\section*{Question (20 marks)}

A steady electropositive discharge burns in argon process gas. Voltages measure energies: $T_e$ and $E_{iz}$ are in volts, and $e$ is the elementary charge. The electrons are Maxwellian, the atoms are at rest and undepleted, and ionisation is a single step from the ground state. Ions leave at the Bohm speed $u_B=\sqrt{eT_e/M}$, with $M=40$ amu. With plasma volume $V$ and effective loss area $A_{\rm eff}$, define $d_{\rm eff}=V/A_{\rm eff}$ and the gas column $X=n_g d_{\rm eff}$.

The atom is a model: its ionisation cross section is zero below an assumed threshold $E_{iz}=16$ V and has the constant assumed value $\sigma_0=0.01$ nm$^2$ above it. All numerical results below belong to this model.

The column is lowered from $X_0=300$ nm$^{-2}$, where $1$ nm$^{-2}=10^{18}$ m$^{-2}$. Find $T_e$ at $X_0$, the column at which the steady state is lost, and the behaviour of $T_e$ there.

\section*{Wrong attempt (this answer is wrong)}

Equating ionisation in the volume to loss at the wall, $K_{iz}n_g nV=n u_B A_{\rm eff}$, gives
\begin{equation}
K_{iz}X=\sqrt{\frac{eT_e}{M}} .
\label{balance}
\end{equation}
The rate coefficient is fitted by
\begin{equation}
K_{iz}=K_0\exp(-E_{iz}/T_e),\qquad K_0=\mbox{constant},
\label{fit}
\end{equation}
where $K_0$ is matched to the model atom at an assumed fit temperature $T_f=2$ V. Put $x=E_{iz}/T_e$ and
\begin{equation}
Q=K_0X\sqrt{\frac{M}{eE_{iz}}} .
\end{equation}
Then (\ref{balance}) reads $Q\exp(-x)=x^{-1/2}$. Squaring and multiplying by $-2$ after rearrangement gives
\begin{equation}
-2x\exp(-2x)=-\frac{2}{Q^2},\qquad
T_e=-\frac{2E_{iz}}{W_{-1}(-2/Q^2)} .
\label{lambertfit}
\end{equation}
The branch $W_{-1}$ is the root with $T_e\le 2E_{iz}$. A real root requires $-2/Q^2\ge-\exp(-1)$, hence
\begin{equation}
Q\ge\sqrt{2\exp(1)} .
\label{limitfit}
\end{equation}
At $X_0$, $Q=4113$ and $T_e=1.69$ V. At equality in (\ref{limitfit}), $W_{-1}=-1$, so the attempt concludes:
\begin{equation}
X_{\rm wrong}=\frac{\sqrt{2\exp(1)}}{K_0}\sqrt{\frac{eE_{iz}}{M}},
\qquad T_e=2E_{iz} .
\label{wronganswer}
\end{equation}
\textbf{Wrong answer:} the steady state is lost at $X=0.170$ nm$^{-2}$, with $T_e=32$ V.

\section*{Symptom (3 marks)}

Return the wrong answer to the model atom. With $u=m_ev^2/(2eT_e)$, the Maxwellian average of $\sigma v$ is
\begin{equation}
K_{iz}=\sigma_0\sqrt{\frac{8eT_e}{\pi m_e}}\int_x^\infty u\exp(-u)\,du
=\sigma_0\sqrt{\frac{8eT_e}{\pi m_e}}\,(1+x)\exp(-x).
\label{fullrate}
\end{equation}
At $T_e=2E_{iz}$ and $X=X_{\rm wrong}$, the ratio of ionisation to wall loss, $K_{iz}X/u_B$, is 0.667. A steady state needs 1. The proposed state loses ions faster than it makes them.

\section*{Faulty line (3 marks)}

The fault is the use of (\ref{fit}) with $K_0$ fixed at $T_f$ to obtain the limit (\ref{wronganswer}), where $T_e$ is comparable with $E_{iz}$. The Lambert algebra is correct for a constant $K_0$. Equation (\ref{fullrate}), however, has the prefactor
\begin{equation}
K_0(T_e)=\sigma_0\sqrt{\frac{8eT_e}{\pi m_e}}\left(1+\frac{E_{iz}}{T_e}\right),
\qquad
\frac{d\ln K_0}{d\ln T_e}=\frac{1-x}{2(1+x)} .
\label{slope}
\end{equation}
The fitted limit is the point where the logarithmic slope $x$ of the exponential equals the slope $1/2$ of $u_B$, that is, $x=1/2$. There the omitted slope in (\ref{slope}) is $1/6$. With it included, the slope of $K_{iz}/u_B$ is
\begin{equation}
x+\frac{1-x}{2(1+x)}-\frac12=\frac{x^2}{1+x}>0 .
\end{equation}
The turning point that produced (\ref{limitfit}) is therefore absent from the model atom.

\section*{Mended derivation (10 marks)}

Insert (\ref{fullrate}) in (\ref{balance}). The factor $\sqrt{T_e}$ cancels:
\begin{equation}
S(1+x)\exp(-x)=1,\qquad
S=\sigma_0X\sqrt{\frac{8M}{\pi m_e}} .
\label{fullbalance}
\end{equation}
Multiplication by $-\exp(-1)/S$ gives
\begin{equation}
-(1+x)\exp[-(1+x)]=-\frac{1}{S\exp(1)} .
\end{equation}
Since $x>0$ requires $-(1+x)<-1$, the branch is $W_{-1}$:
\begin{equation}
T_e=\frac{E_{iz}}{-1-W_{-1}\!\left(-\dfrac{1}{S\exp(1)}\right)} .
\label{fullsolution}
\end{equation}

For existence, note that
\begin{equation}
\frac{d}{dx}\left[(1+x)\exp(-x)\right]=-x\exp(-x)<0\qquad(x>0).
\end{equation}
The bracket falls from 1 at $x\to0$ to 0 at $x\to\infty$. Hence (\ref{fullbalance}) has one root with finite positive $T_e$ if $S>1$, and none if $S\le1$. The critical column is
\begin{equation}
X_{\min}=\frac{1}{\sigma_0}\sqrt{\frac{\pi m_e}{8M}} .
\label{xmin}
\end{equation}
Near it, $(1+x)\exp(-x)=1-x^2/2+\dots$, so to leading order as $S\to1$ from above
\begin{equation}
T_e\simeq\frac{E_{iz}}{\sqrt{2(1-1/S)}} .
\end{equation}

\textbf{Correct answer:} at $X_0$, $S=1293$ and $T_e=1.68$ V. The steady state exists for $X>X_{\min}=0.232$ nm$^{-2}$, and $T_e$ grows without bound as $X$ approaches $X_{\min}$ from above.

With the full rate, the column needed for a steady state falls towards $X_{\min}$ as $T_e$ rises, whereas with constant $K_0$ it passes through a minimum below $X_{\min}$ at $T_e=2E_{iz}$ and then rises again. The curves give the $X$ that satisfies (\ref{balance}) at each $T_e$, with $E_{iz}=16$ V, $\sigma_0=0.01$ nm$^2$ and $M=40$ amu held fixed, and the constant $K_0$ matched at $T_f=2$ V.

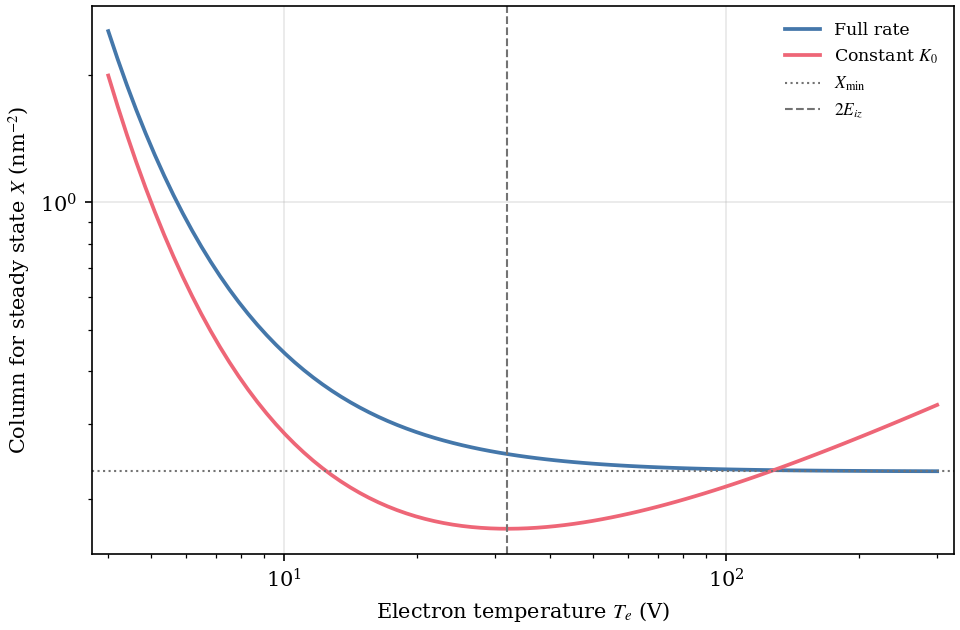

\section*{Size of the error (4 marks)}

Dividing (\ref{wronganswer}) by (\ref{xmin}), with $K_0$ matched at $T_f$, gives
\begin{equation}
\frac{X_{\rm wrong}}{X_{\min}}
=\frac{\sqrt{2\exp(1)\,E_{iz}/T_f}}{1+E_{iz}/T_f}=0.733 .
\end{equation}
The wrong critical column is too low by 26.7\%. Between the two columns the attempt predicts a steady discharge where the model has none. Starting from $X_0$, it allows the column to be divided by 1764; the correct bound on this divisor is 1293.

The temperatures from (\ref{lambertfit}) and (\ref{fullsolution}) compare as follows.

\begin{center}
\begin{tabular}{lccc}
Column & Constant $K_0$ (V) & Full rate (V) & Ratio \\ \hline
$X_0$ & 1.69 & 1.68 & 1.008 \\
$2X_{\min}$ & 7.09 & 9.53 & 0.743 \\
$\frac54X_{\min}$ & 9.86 & 19.4 & 0.508
\end{tabular}
\end{center}

At $X_0$ itself the constant-$K_0$ temperature is too high by 0.77\%. At $\frac54X_{\min}$ it is too low by 49.2\%. Agreement at $X_0$ thus does not justify carrying the same $K_0$ to the existence limit.